# Eighth-root carrier saturation in a three-species model of Si:P

I take phosphorus-doped silicon equilibrated at 900 °C as a model system and let neutral donor-vacancy clusters form by

$$4(\mathrm{P^+}+e^-)+V\rightleftharpoons \mathrm{P_4V}.$$

**Premises.** The neutral-vacancy activity is fixed, and I absorb it into the equilibrium constant $\kappa$. Donors, electrons and clusters are ideal and obey Boltzmann statistics. At first there are no holes, and no other defects or dopants carry charge. All concentrations are per volume at the equilibration temperature: $n$ is the density of free electrons, $C$ that of all phosphorus atoms. Hence $\kappa$ has the unit cm$^{21}$.

## The model

Three species suffice: $\mathrm{P^+}$, $e^-$ and $\mathrm{P_4V}$. I scale the activities $z_P$ and $z_e$ so that each equals the density of its free species. Apart from a constant from the vacancy reservoir, the logarithm of the grand partition function $\Xi$ per volume $\Omega$ is

$$\frac{\ln\Xi}{\Omega}=z_P+z_e+\kappa z_P^4z_e^4 .$$

The last term is the cluster density. Differentiation counts the phosphorus, free and bound:

$$C=z_P\frac{\partial}{\partial z_P}\frac{\ln\Xi}{\Omega}=z_P+4\kappa z_P^4z_e^4 .$$

The clusters are neutral, so neutrality of the crystal requires $z_P=z_e=n$. Therefore

$$C=n+4\kappa n^8 .$$

Four powers of $n$ come from the donors and four from the electrons.

## Closed-form solution

I use the clustered fraction of phosphorus, $\varphi=4\kappa n^8/C$, as the parameter, and define $n_*=(4\kappa)^{-1/7}$. Since $\varphi/(1-\varphi)=4\kappa n^7=(n/n_*)^7$ and $n=(1-\varphi)C$,

$$n=n_*\left(\frac{\varphi}{1-\varphi}\right)^{1/7},\qquad
C=n_*\frac{\varphi^{1/7}}{(1-\varphi)^{8/7}} .$$

The definition of $\varphi$ also gives, at every $C$,

$$n=\varphi^{1/8}n_\infty,\qquad n_\infty=\left(\frac{C}{4\kappa}\right)^{1/8}.$$

The eighth-root law is the limit $\varphi\to1$. The local exponent follows from $\ln C=\ln n+\ln(1+4\kappa n^7)$:

$$\frac{d\ln n}{d\ln C}=\frac{1}{1+7\varphi}.$$

It falls from 1 without clusters to 1/8 in the limit where clusters hold all the phosphorus.

## Numbers for the smaller $\kappa$

For a reference constant $\kappa_A$ I assume $n_*=$ 10¹⁹ cm$^{-3}$. The smaller constant is $\kappa_B=\kappa_A/r$, with an assumed $r=$ 128. This raises $n_*$ by the factor $r^{1/7}$, to 2.00 × 10¹⁹ cm$^{-3}$. For three chosen values of $\varphi$, the closed form with $\kappa_B$ gives:

| $\varphi$ | $C$ (cm$^{-3}$) | $n$ (cm$^{-3}$) | $n_\infty$ (cm$^{-3}$) | $d\ln n/d\ln C$ |
|---|---|---|---|---|
| 0.5 | 4.00 × 10¹⁹ | 2.00 × 10¹⁹ | 2.18 × 10¹⁹ | 0.222 |
| 0.8 | 1.22 × 10²⁰ | 2.44 × 10¹⁹ | 2.51 × 10¹⁹ | 0.152 |
| 0.95 | 6.09 × 10²⁰ | 3.05 × 10¹⁹ | 3.07 × 10¹⁹ | 0.131 |

At the phosphorus content of the last row, I solve $C=n+4\kappa_An^8$ for the reference constant and get $n_A=$ 1.67 × 10¹⁹ cm$^{-3}$. Reducing $\kappa$ by the factor 128 thus raises $n$ by a factor of 1.829. The limiting law gives $r^{1/8}=$ 1.834; the ratio at finite clustering is $(r\varphi_B/\varphi_A)^{1/8}$, where the subscripts name the constant used.

The plot below shows $n$ and its limiting law $n_\infty$ against $C$ for both constants, without holes, with $n_*$ fixed at 10¹⁹ cm$^{-3}$ for $\kappa_A$ and 2.00 × 10¹⁹ cm$^{-3}$ for $\kappa_B$. At low $C$ the two solutions coincide along $n\approx C$; at high $C$ each bends over and approaches its own eighth-root law from below.

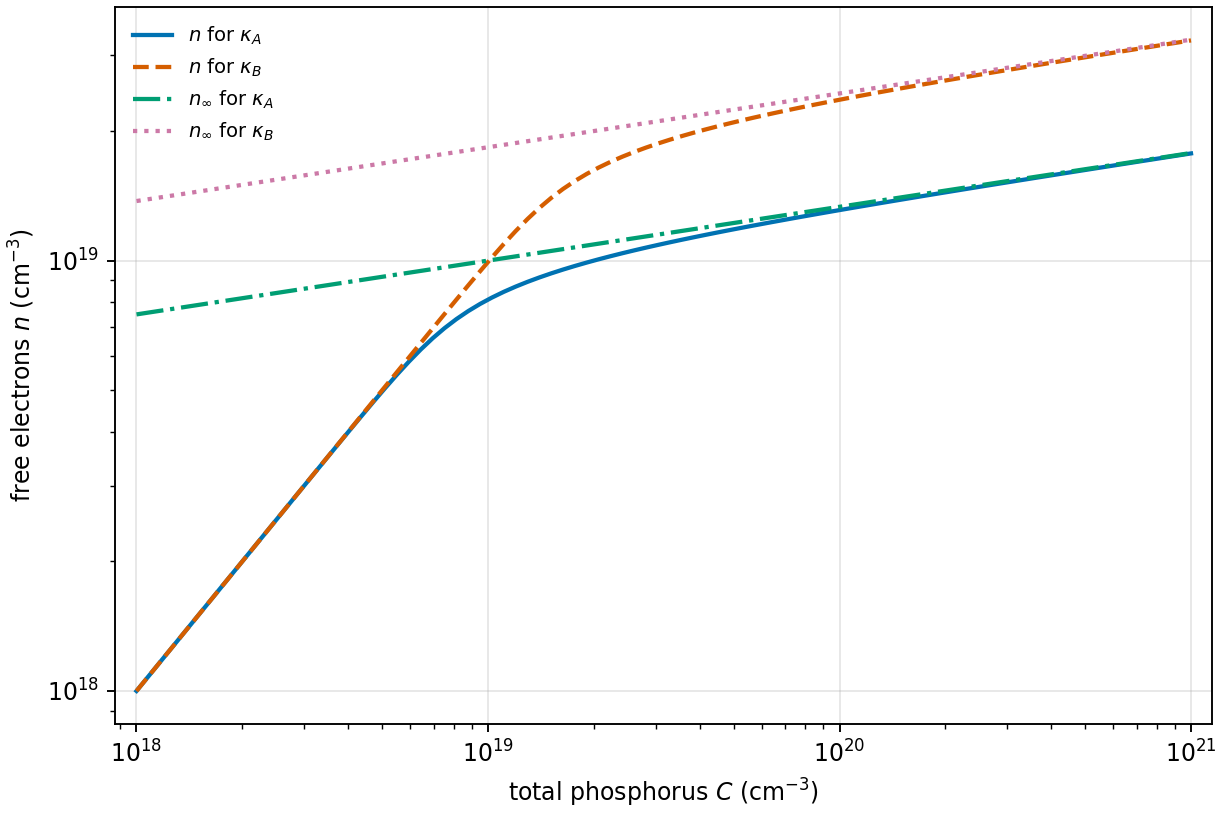

## Comparison with the general statement

**Holes.** With holes, $p=n_i^2/n$, where $n_i$ is the intrinsic density, and neutrality becomes $z_P=n-n_i^2/n$. The same mass-action law then yields

$$C=\frac{n^2-n_i^2}{n}+4\kappa\left(n^2-n_i^2\right)^4 .$$

With $\varphi$ still the clustered fraction, the second term equals $\varphi C$, so

$$n^2=n_i^2+\varphi^{1/4}n_\infty^2 .$$

The eighth root therefore needs two conditions: $\varphi\to1$ and $n_\infty\gg n_i$. For $n_i\to0$ the three-species result returns.

I assume $n_i=$ 4 × 10¹⁸ cm$^{-3}$ and keep $\kappa_B$ and $C$ from the last row. The full equation gives $n=$ 3.072 × 10¹⁹ cm$^{-3}$, against 3.046 × 10¹⁹ cm$^{-3}$ without holes. Setting $\varphi=1$ but keeping $n_i$ gives 3.091 × 10¹⁹ cm$^{-3}$.

**Degeneracy.** To test the Boltzmann premise, I take a parabolic band with an assumed effective density of states $N_c=$ 2 × 10²⁰ cm$^{-3}$, again without holes. Then

$$n=N_cF_{1/2}(\eta),\qquad z_e=N_ce^\eta=\gamma n,$$

where $\eta$ is the Fermi energy above the band edge in units of $k_BT$, and the Fermi-Dirac integral is normalised so that $F_{1/2}\to e^\eta$ for $\eta\to-\infty$. The cluster density becomes $\kappa\gamma^4n^8$. At the $n$ of the last row, $\gamma=$ 1.06, and the phosphorus content needed for this $n$ changes by the factor $1-\varphi+\varphi\gamma^4=$ 1.23.

The relation $C=n+4\kappa n^8$ thus follows from Boltzmann electrons, absent holes and fixed vacancy activity, and its heavy-clustering limit is $n\to(C/4\kappa)^{1/8}$.